A vapour bubble that grows on the mouth of a small cavity in a heated wall is lifted by buoyancy and held down by surface tension along the rim. Buoyancy grows with the volume, whereas the pull of the rim is limited by its circumference, so there is a largest bubble that the rim can hold. We obtain its size from the equation of the interface, find the first correction in the ratio of mouth diameter to bubble diameter, and derive the wetting condition under which the contact line stays on the rim during growth.

\section*{Premises and conventions}

\begin{enumerate}
\item \emph{Geometry.} The wall is rigid and horizontal and faces upward into a pool of liquid. Gravity, of acceleration $g$, points downward. The wall contains a cylindrical cavity with a vertical side and a sharp circular rim of diameter $d_c=2a$. One bubble stands on the cavity. It is symmetric about the cavity axis and touches no other bubble or wall.
\item \emph{Quasi-static growth.} Evaporation slowly increases the volume $V$ of vapour above the plane of the wall, and $V$ is the controlled quantity. At each value of $V$ both fluids are in hydrostatic equilibrium. The model contains no inertia, viscous stress, imposed flow or recoil of the evaporating mass.
\item \emph{Uniform properties.} The liquid density $\rho_l$, the vapour density $\rho_v<\rho_l$ and the surface tension $\sigma$ are constants.
\item \emph{Pinning.} The contact line, where liquid, vapour and solid meet, stays on the rim.
\item \emph{Departure.} The bubble follows the continuous family of equilibrium shapes that starts from a hemisphere on the mouth. It departs when it reaches the largest volume of that family, and this whole volume leaves as one bubble.
\item \emph{Small mouth.} The diameter $d_c$ is much smaller than the diameter of the departing bubble.
\end{enumerate}

The size of a bubble of any shape is given by the diameter $D=2R$ of the sphere of equal volume, and its value at departure is written $D_d$. With the density difference $\Delta\rho$ and the capillary length $\ell$, the definitions are
\begin{equation}
V=\frac{\pi D^3}{6},\qquad \Delta\rho=\rho_l-\rho_v,\qquad \ell=\sqrt{\frac{\sigma}{\Delta\rho\,g}} .
\label{eq:defs}
\end{equation}
The angle $\theta$ is measured at the rim, through the liquid, between the top face of the wall and the interface. A hemisphere has $\theta=\pi/2$, and a nearly complete sphere resting on the mouth has a small $\theta$. Because the contact line is pinned, $\theta$ is set by the shape of the bubble and changes as the bubble grows.

\section*{The equation of the interface}

Put the origin at the top of the bubble, the apex. Let $z$ be the depth below the apex, $r$ the distance from the axis and $s$ the arc length along the profile, counted from the apex. The direction of the profile is described by an angle $\varphi$ such that
\begin{equation}
\frac{dr}{ds}=\cos\varphi,\qquad \frac{dz}{ds}=\sin\varphi .
\label{eq:tangent}
\end{equation}
Thus $\varphi=0$ at the apex, $\varphi=\pi/2$ at the widest section, and $\varphi>\pi/2$ where the bubble narrows towards the wall. If $H$ is the height of the bubble, the rim lies at $r=a$ and $z=H$, and there $\varphi=\pi-\theta$.

By premises 2 and 3, the pressure rises with depth at the rate $\rho_l g$ in the liquid and $\rho_v g$ in the vapour. The pressure jump $\Delta p=p_v-p_l$ therefore falls with depth at the rate $\Delta\rho\,g$. The Young--Laplace law, which holds for an interface at rest with uniform tension, equates this jump to $\sigma$ times the sum of the two principal curvatures. At the apex symmetry makes the two radii of curvature equal. Calling their common value $b$, we have
\begin{equation}
\Delta p(z)=\frac{2\sigma}{b}-\Delta\rho\,g\,z .
\label{eq:jump}
\end{equation}
The principal curvatures of a surface of revolution are $d\varphi/ds$, in the plane of the profile, and $\sin\varphi/r$, at right angles to it. Dividing Eq.~\eqref{eq:jump} by $\sigma$ gives the equation of the interface:
\begin{equation}
\frac{d\varphi}{ds}+\frac{\sin\varphi}{r}=\frac{2}{b}-\frac{z}{\ell^2}.
\label{eq:YL}
\end{equation}

\section*{The force balance}

The balance of vertical forces is a first integral of Eq.~\eqref{eq:YL}. Multiply that equation by $r\cos\varphi$, which equals $r\,dr/ds$. The left side becomes $r\cos\varphi\,d\varphi/ds+\sin\varphi\,dr/ds$, the derivative of $r\sin\varphi$, so that
\begin{equation}
\frac{d}{ds}\left(r\sin\varphi\right)=\left(\frac{2}{b}-\frac{z}{\ell^2}\right)r\,\frac{dr}{ds}.
\label{eq:deriv}
\end{equation}
Integrate from the apex, where $r=0$, to any point of the profile. The term in $2/b$ gives $r^2/b$. The term in $z$ is integrated by parts:
\begin{equation}
\int_0^s z\,r\,\frac{dr}{ds}\,ds=\frac{z r^2}{2}-\frac{v}{2\pi},\qquad v=\int_0^z \pi r'^2\,dz' .
\label{eq:parts}
\end{equation}
Here $r'$ is the radius at depth $z'$, and $v$ is the volume of vapour above the level $z$. The integration runs along the arc, so it covers the widening and the narrowing parts of the profile alike. Collecting the terms, multiplying by $2\pi\sigma$ and using Eq.~\eqref{eq:jump}, we find
\begin{equation}
2\pi\sigma\,r\sin\varphi=\Delta\rho\,g\,v+\pi r^2\,\Delta p(z).
\label{eq:first}
\end{equation}
At the rim $v=V$, $r=d_c/2$ and $\sin\varphi=\sin\theta$. With $\Delta p_w=\Delta p(H)$ for the jump at the level of the wall, Eq.~\eqref{eq:first} becomes
\begin{equation}
\underbrace{\pi d_c\,\sigma\sin\theta}_{F_\sigma}
=\underbrace{\Delta\rho\,g\,V}_{F_b}
+\underbrace{\frac{\pi d_c^2}{4}\,\Delta p_w}_{F_p}.
\label{eq:balance}
\end{equation}
No assumption about the size of the mouth has been used so far.

The three terms are forces on the vapour above the mouth. The downward force $F_\sigma$ is the vertical component of the surface tension, $\sigma\sin\theta$, summed around the rim. The upward force $F_b$ is the Archimedes force minus the weight of the vapour. The Archimedes force presumes liquid pressure on the whole closed surface of the volume $V$, but the base of this volume rests on the vapour in the cavity, whose pressure is higher by $\Delta p_w$. The force $F_p$ is that excess times the area of the mouth.

\section*{An upper bound and the small parameter}

Since $\sin\theta\le1$, the rim cannot pull with more than $\pi d_c\sigma$. As long as $\Delta p_w$ is positive, Eq.~\eqref{eq:balance} then keeps the volume below
\begin{equation}
V_0=\frac{\pi d_c\,\sigma}{\Delta\rho\,g},
\qquad\text{with equivalent diameter}\qquad
D_0=\left(6\,\ell^2 d_c\right)^{1/3}.
\label{eq:bound}
\end{equation}
To turn this bound into a departure diameter we must show two things: that $F_p$ is positive and small beside $F_b$ near the bound, and that the growing bubble reaches $\sin\theta=1$. Both follow from the shape of the bubble when the mouth is small.

Define the dimensionless mouth size $\varepsilon$ and bubble size $x$ by
\begin{equation}
\varepsilon=\frac{d_c}{D_0}=\left(\frac{d_c^2}{6\,\ell^2}\right)^{1/3},\qquad x=\frac{D}{D_0}.
\label{eq:eps}
\end{equation}
We use premise 6 in the form $\varepsilon\ll1$, which can be checked from the fluid properties and the mouth diameter. Equation~\eqref{eq:bound} gives $D_0^2/\ell^2=6\varepsilon$, and hence
\begin{equation}
\frac{R^2}{\ell^2}=\frac{3}{2}\,\varepsilon x^2\le\frac{3}{2}\,\varepsilon
\qquad\text{for } x\le1 .
\label{eq:bond}
\end{equation}

\section*{The shape of the bubble}

\subsection*{The body is nearly spherical}

Without gravity, Eq.~\eqref{eq:first} reduces to $\sin\varphi=r/b$, and Eq.~\eqref{eq:YL} then gives $d\varphi/ds=1/b$. The profile is a circle, $r=b\sin\varphi$ and $z=b(1-\cos\varphi)$, and the bubble is a spherical cap with $\sin\theta=a/b$. Integrating $\pi r^2\,dz$ from $\varphi=0$ to $\varphi=\pi-\theta$ gives its volume,
\begin{equation}
V=\frac{\pi b^3}{3}\left(2+3\cos\theta-\cos^3\theta\right)
=\frac{4\pi b^3}{3}\left(1-\frac{3\theta^4}{16}+\dots\right),
\label{eq:cap}
\end{equation}
where the second form is the expansion for small $\theta$. Growth starts from the hemisphere, with $b=a$, $\theta=\pi/2$ and a pressure jump $4\sigma/d_c$. As the volume increases, $b$ rises and $\theta$ falls. Once $b\gg a$, the cap is almost a whole sphere, with $b\approx R$ and $H\approx2R$.

Now restore gravity. Over the height $2R$, the hydrostatic term in Eq.~\eqref{eq:jump} changes the jump by $2\Delta\rho\,gR$. Its ratio to the capillary term $2\sigma/R$ is $R^2/\ell^2$, which by Eq.~\eqref{eq:bond} is at most $3\varepsilon/2$. The sum of the curvatures is therefore uniform to relative order $\varepsilon$, and
\begin{equation}
\Delta p_w\approx\frac{2\sigma}{R}=\frac{4\sigma}{D},\qquad
F_p\approx\frac{\pi d_c^2\,\sigma}{D}
\qquad\text{for } d_c\ll D\le D_0 .
\label{eq:pw}
\end{equation}
The relative corrections are of order $\varepsilon$ from gravity and, by Eq.~\eqref{eq:cap}, of order $(d_c/D)^4$ from the missing part of the sphere. The jump $\Delta p_w$ is positive, so the bound of Eq.~\eqref{eq:bound} applies. Near that bound $F_p$ is the fraction $\varepsilon$ of the largest pull $\pi d_c\sigma$. This settles the first of the two points.

\subsection*{The foot is drawn out into a neck}

On the underside of the bubble $r$ becomes small while $v$ approaches $V$. The buoyancy term of Eq.~\eqref{eq:first} can then exceed the pressure term, and it must be kept. Introduce the length
\begin{equation}
c=\frac{\Delta\rho\,g\,V}{2\pi\sigma}=a\,x^3,\qquad \frac{c}{R}=\varepsilon x^2\le\varepsilon .
\label{eq:c}
\end{equation}
It is the radius of the ring on which a vertical surface tension would just carry the buoyancy.

Refer Eq.~\eqref{eq:first} to the wall by writing $\Delta p(z)=\Delta p_w+\Delta\rho\,g(H-z)$ and $v=V-\int_z^H\pi r'^2\,dz'$. After division by $2\pi\sigma$,
\begin{equation}
r\sin\varphi=\frac{r^2\,\Delta p_w}{2\sigma}+c+\frac{1}{2\ell^2}\int_z^H\left(r^2-r'^2\right)dz' .
\label{eq:wall}
\end{equation}
By Eq.~\eqref{eq:pw} the first term on the right is $r^2/R$. Where the bubble narrows towards the wall, and across a short neck, $|r^2-r'^2|\le r^2$, so the last term is at most $r^2(H-z)/(2\ell^2)$ in magnitude. By Eq.~\eqref{eq:bond}, its ratio to the first term is at most $\tfrac34\varepsilon(H-z)/R$. This is no larger in order than the corrections already dropped in Eq.~\eqref{eq:pw}, so we drop it too. The underside then obeys
\begin{equation}
\sin\varphi=\frac{r}{R}+\frac{c}{r}.
\label{eq:foot}
\end{equation}

The first term alone describes the sphere. The two terms are equal at $r=\sqrt{cR}$, which is at most $R\sqrt{\varepsilon}$, so the second term dominates in a foot that is narrow compared with the bubble. Well inside the foot $\sin\varphi=c/r$. Since $\sin\varphi=[1+(dr/dz)^2]^{-1/2}$, the solution there is the catenoid
\begin{equation}
r=c\cosh\frac{z-z_n}{c},
\label{eq:catenoid}
\end{equation}
where $z_n$ is the depth of its narrowest section. The catenoid widens to the radius $\sqrt{cR}$ within a height $c\,\mathrm{arcosh}\sqrt{R/c}$, and the ratio of this height to $R$ tends to zero with $c/R$. The foot is thus both narrow and short. At leading order it changes neither the height $2R$ nor the volume of the body, which is consistent with the use of Eq.~\eqref{eq:pw}. It does change the angle at the rim, and that angle sets the holding force.

\section*{The largest volume and the departure diameter}

Because $\sin\varphi$ cannot exceed one, the profile of Eq.~\eqref{eq:foot} cannot come closer to the axis than a waist radius $r_n$. Setting $\sin\varphi=1$ gives $r^2-Rr+cR=0$, whose smaller root is
\begin{equation}
r_n=\frac{R}{2}\left(1-\sqrt{1-\frac{4c}{R}}\right)\approx c\left(1+\frac{c}{R}\right).
\label{eq:waist}
\end{equation}
Since $c$ is proportional to $V$, the waist widens as the bubble grows. The profile has to end on the rim, at $r=a$, and three cases arise.

\begin{itemize}
\item For $r_n<a$, the profile, continued through its waist, passes the radius $a$ twice. Ending it above the waist gives a shape with $\theta<\pi/2$, and ending it below the waist gives a shape with $\theta>\pi/2$. The bubble comes from the spherical caps with $\theta<\pi/2$, so it has the first of these shapes.
\item For $r_n=a$, the two shapes merge. The waist lies on the rim, the interface is vertical there, and $\theta=\pi/2$.
\item For $r_n>a$, the profile does not reach the rim, and the family contains no pinned shape of that volume.
\end{itemize}

The volume therefore has its maximum along the family at $\theta=\pi/2$, to the order of Eq.~\eqref{eq:foot}. This settles the second point, and by premise 5 the maximum is the state of departure.

To locate it, put $r=a$ in Eq.~\eqref{eq:foot} and use $a/R=\varepsilon/x$ and $c/a=x^3$. The result gives the rim angle during growth:
\begin{equation}
\sin\theta=\frac{d_c}{D}+\left(\frac{D}{D_0}\right)^3=\frac{\varepsilon}{x}+x^3 .
\label{eq:angle}
\end{equation}
This is Eq.~\eqref{eq:balance} divided by $\pi d_c\sigma$, with $\varepsilon/x$ for the pressure force and $x^3$ for buoyancy. Departure occurs at the value $x_d$ for which
\begin{equation}
x_d^3+\frac{\varepsilon}{x_d}=1 .
\label{eq:depart}
\end{equation}
For small $\varepsilon$ this equation has two positive roots. One lies near $x=\varepsilon$, that is at $D\approx d_c$, outside the range $D\gg d_c$ of Eq.~\eqref{eq:pw}. The other tends to one as $\varepsilon\to0$. At leading order the departure diameter is therefore
\begin{equation}
\boxed{\,D_d\approx D_0=\left[\frac{6\,\sigma\,d_c}{g\,(\rho_l-\rho_v)}\right]^{1/3}\,}
\qquad (d_c\ll D_d).
\label{eq:result}
\end{equation}
At this size the buoyancy $\pi D^3\Delta\rho\,g/6$ equals the largest pull of the rim, $\pi d_c\sigma$.

For the first correction, write $x_d=1+u$ in Eq.~\eqref{eq:depart} and keep the terms linear in $u$ and $\varepsilon$. This gives $3u+\varepsilon=0$, and so
\begin{equation}
D_d\approx D_0\left(1-\frac{\varepsilon}{3}\right)=D_0-\frac{d_c}{3},\qquad
V_d\approx V_0\,(1-\varepsilon),
\label{eq:corrected}
\end{equation}
where $V_d$ is the volume at departure. The correction is negative because the pressure on the mouth helps to lift the bubble. We stop at this order because Eq.~\eqref{eq:pw} omits relative corrections of order $\varepsilon$ in a force that is itself of order $\varepsilon$.

\section*{The condition for pinning}

Premise 4 can be turned into a condition on wetting. Describe the smooth solid by a receding angle $\theta_r<\pi/2$ and an advancing angle $\theta_a>0$, both measured through the liquid. In this description the liquid retreats when its angle with the solid falls below $\theta_r$, advances when the angle exceeds $\theta_a$, and stays in place otherwise.

A contact line on the rim has two ways to leave. It moves outward over the top face, with the liquid retreating, if $\theta<\theta_r$. It moves down the side of the cavity, with the liquid advancing, if the angle measured from that side exceeds $\theta_a$. The side is turned through a right angle from the top face, so this angle is $\theta-\pi/2$. The line therefore stays on the rim while
\begin{equation}
\theta_r\le\theta\le\theta_a+\frac{\pi}{2}.
\label{eq:gibbs}
\end{equation}
Between the hemisphere and departure $\theta$ does not exceed $\pi/2$, so the upper inequality is met. The lower one must hold at the smallest angle reached during growth.

In Eq.~\eqref{eq:angle} the pressure term falls with $x$ and the buoyancy term rises. The derivative of their sum, $-\varepsilon/x^2+3x^2$, vanishes at $x_*=(\varepsilon/3)^{1/4}$. At that point $\varepsilon/x_*=3x_*^3$: the pressure force is three times the buoyancy, and the sum is $4x_*^3$. The diameter $D_*$ at the minimum and the smallest angle are then
\begin{equation}
D_*=D_0\left(\frac{\varepsilon}{3}\right)^{1/4},\qquad
\sin\theta_{\min}=4\left(\frac{\varepsilon}{3}\right)^{3/4}
=\frac{4}{3}\left(\frac{d_c^2}{2\ell^2}\right)^{1/4}.
\label{eq:thmin}
\end{equation}
The ratio $d_c/D_*=3^{1/4}\varepsilon^{3/4}$ is small when $\varepsilon$ is small, so the minimum lies within the range of Eq.~\eqref{eq:angle}. Squaring the inequality $\sin\theta_{\min}\ge\sin\theta_r$ and solving for the mouth diameter gives the condition for pinning:
\begin{equation}
d_c\ge d_{c,\min}=\frac{9\sqrt2}{16}\,\ell\,\sin^2\theta_r .
\label{eq:pin}
\end{equation}
The receding angle thus decides whether the bubble stays pinned, although it does not appear in the departure diameter. Equation~\eqref{eq:result} holds under premises 1 to 6, of which premise 4 sets the lower limit of Eq.~\eqref{eq:pin} on the mouth and premise 6 sets the upper limit $\varepsilon\ll1$. For both to be met, $\theta_r$ must be small: the liquid must wet the wall well.

\section*{Consequences for the choice of cavity}

By Eq.~\eqref{eq:result}, the departure diameter varies as the cube root of the mouth diameter. Within the two limits just stated, a mouth eight times as wide doubles $D_d$. For small changes of the inputs,
\begin{equation}
\frac{\delta D_0}{D_0}=\frac13\left(\frac{\delta d_c}{d_c}+\frac{\delta\sigma}{\sigma}-\frac{\delta(\Delta\rho)}{\Delta\rho}\right),
\label{eq:sens}
\end{equation}
so a relative error in the etched mouth diameter appears in the bubble diameter reduced to one third.

The departing volume, in contrast, is proportional to $d_c$ at leading order. If $h_{lv}$ is the latent heat per unit mass, the heat taken up in forming the vapour of one departing bubble is
\begin{equation}
Q=\rho_v h_{lv}V_d\approx\frac{\pi\rho_v h_{lv}\,\sigma\,d_c}{g\,(\rho_l-\rho_v)}\,(1-\varepsilon).
\label{eq:heat}
\end{equation}

\section*{Numerical illustration}

Take an upward-facing silicon surface with cavities of mouth diameter 5~$\mu$m, under a gravitational acceleration of 9.81~m/s$^2$. The coolant is a model dielectric liquid that takes the place of FC-72. Its assumed parameters are a surface tension of 8~mN/m, a liquid density of 1600~kg/m$^3$, a vapour density of 10~kg/m$^3$, a latent heat of 100~kJ/kg and a receding angle on the wall of 3$^\circ$. The results belong to this model and are not properties of FC-72. The silicon enters through the shape of the cavity and the assumed receding angle.

Equation~\eqref{eq:defs} gives a capillary length of 716~$\mu$m, and Eq.~\eqref{eq:result} gives $D_0=$ 249~$\mu$m. The small parameter is $\varepsilon=$ 0.0201, so premise 6 is met. At the size $D_0$ the hydrostatic change of the pressure jump over the bubble, $\Delta\rho\,gD_0$, is 3.88~Pa, against a capillary jump $4\sigma/D_0$ of 129~Pa.

By Eq.~\eqref{eq:thmin}, the rim angle passes through a minimum of 5.38$^\circ$ at a diameter of 71.2~$\mu$m. This minimum exceeds the assumed receding angle, so the bubble stays pinned. Equivalently, the mouth is wider than the limit of 1.56~$\mu$m set by Eq.~\eqref{eq:pin}.

Pinning and departure both follow from the rim angle of Eq.~\eqref{eq:angle}, which is plotted against $D$ for the mouth of 5 $\mu$m, together with the angles that the pressure term $d_c/D$ and the buoyancy term $(D/D_0)^3$ would each give alone. The angle first falls with the pressure term, but buoyancy turns it upward at $D_*=$ 71.2 $\mu$m, before it can reach the receding angle of 3$^\circ$. It then rises ever more steeply to $\pi/2$, where the curve ends and the bubble departs at $D_d=$ 247 $\mu$m.

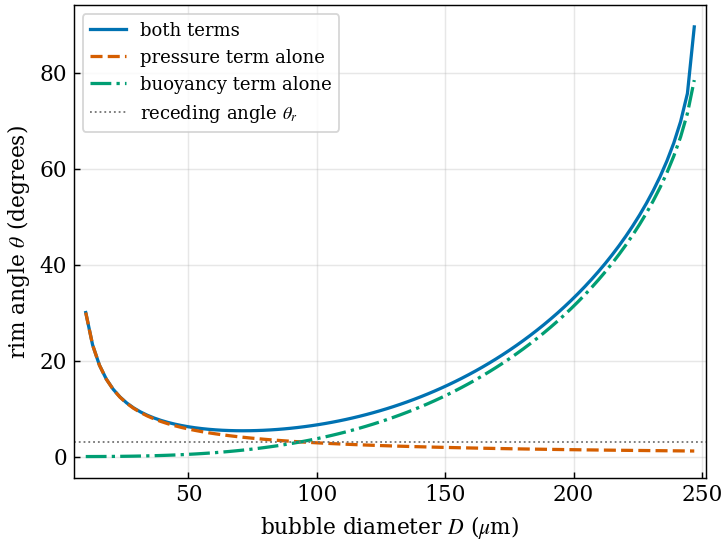

The table follows the growth, with $\theta$ from Eq.~\eqref{eq:angle}, $F_p$ from Eq.~\eqref{eq:pw}, and $F_b$ and $F_\sigma$ from their definitions in Eq.~\eqref{eq:balance}. The last row is the root of Eq.~\eqref{eq:depart}.

\begin{center}
\begin{tabular}{lrrrrr}
\hline
Stage & $D$ ($\mu$m) & $\theta$ (degrees) & $F_b$ (nN) & $F_p$ (nN) & $F_\sigma$ (nN) \\
\hline
Angle falling & 40 & 7.4 & 0.5 & 15.7 & 16.2 \\
Smallest angle & 71.2 & 5.4 & 2.9 & 8.8 & 11.8 \\
Angle rising & 150 & 14.6 & 27.6 & 4.2 & 31.8 \\
Angle rising & 220 & 45.6 & 87.0 & 2.9 & 89.8 \\
Departure & 247 & 90.0 & 123.1 & 2.5 & 125.7 \\
\hline
\end{tabular}
\end{center}

In the first row the rim holds the bubble mainly against the pressure on the mouth. At departure buoyancy takes up 98.0\% of the pull of the rim and the pressure force takes up the rest. The correction $d_c/3$ of Eq.~\eqref{eq:corrected} is 1.67~$\mu$m, or 0.67\% of $D_0$. The model bubble therefore leaves its cavity with a diameter of 247~$\mu$m and, by Eq.~\eqref{eq:heat}, carries a latent heat of 7.89~$\mu$J.